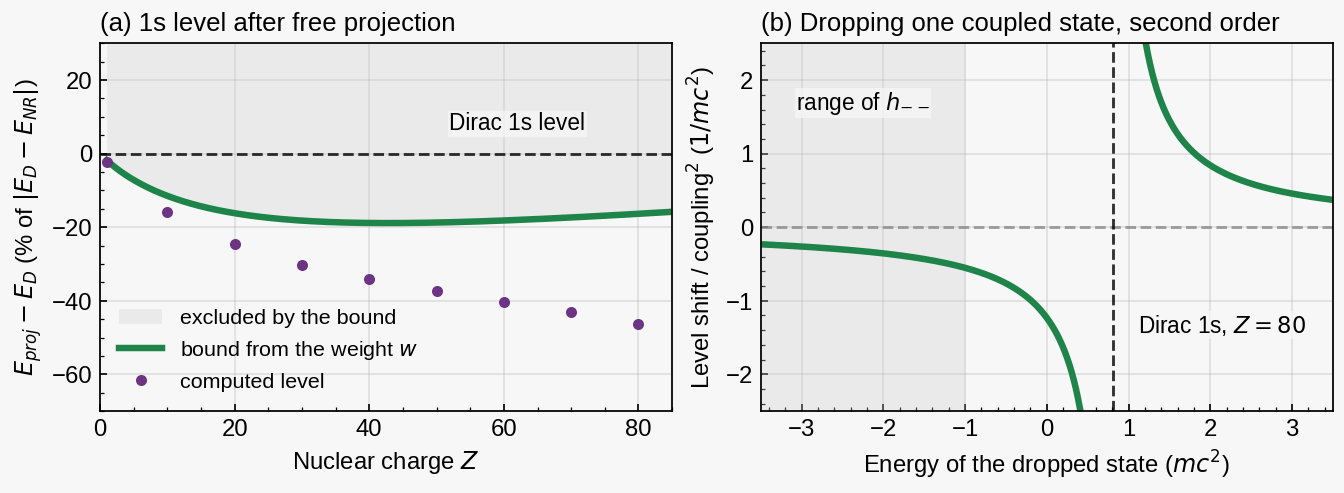

**(a), dashed line at zero.** This is the exact Dirac 1s energy, $E_D$, of one electron bound to a point nucleus. Many expect that removing states from a calculation can only raise the lowest level found. Here the negative-energy states of a *free* electron were removed, giving $E_{proj}$. Check which side of the line the purple points are on.

**(b), right branch.** Here the expectation holds. A dropped state above 1s had been pushing the level down; without it, 1s rises.

**(b), left branch, inside the grey band.** The removed states all lie here, below 1s. They had been pushing it up, so without them it sinks. The familiar rule protects the lowest state of the full Hamiltonian, and the Dirac 1s level isn't that: a whole continuum lies beneath it.

**(b), right edge of the grey band.** Measure the horizontal gap from here to the vertical dashed line. For a weakly coupled state, the shift is coupling²/gap and the admixed weight is coupling²/gap², so shift = weight × gap. At $Z=80$ the removed weight is only 0.0016. Multiply it by your gap to get the least possible drop, in $mc^2$.

**(a), green curve at $Z=80$.** Divide that drop by 0.0177 $mc^2$, the size of the relativistic correction $|E_D-E_{NR}|$, where $E_{NR}$ is the nonrelativistic energy. As a percentage below zero, your result should land on this curve. A tiny weight matters because the gap it multiplies is enormous on the atomic scale.

**(a), last purple point.** The computed drop is nearly three times the minimum. Two things add to it: the removed states extend deeper than the band's edge, and the orbital readjusts once they are gone. The plot doesn't separate the two.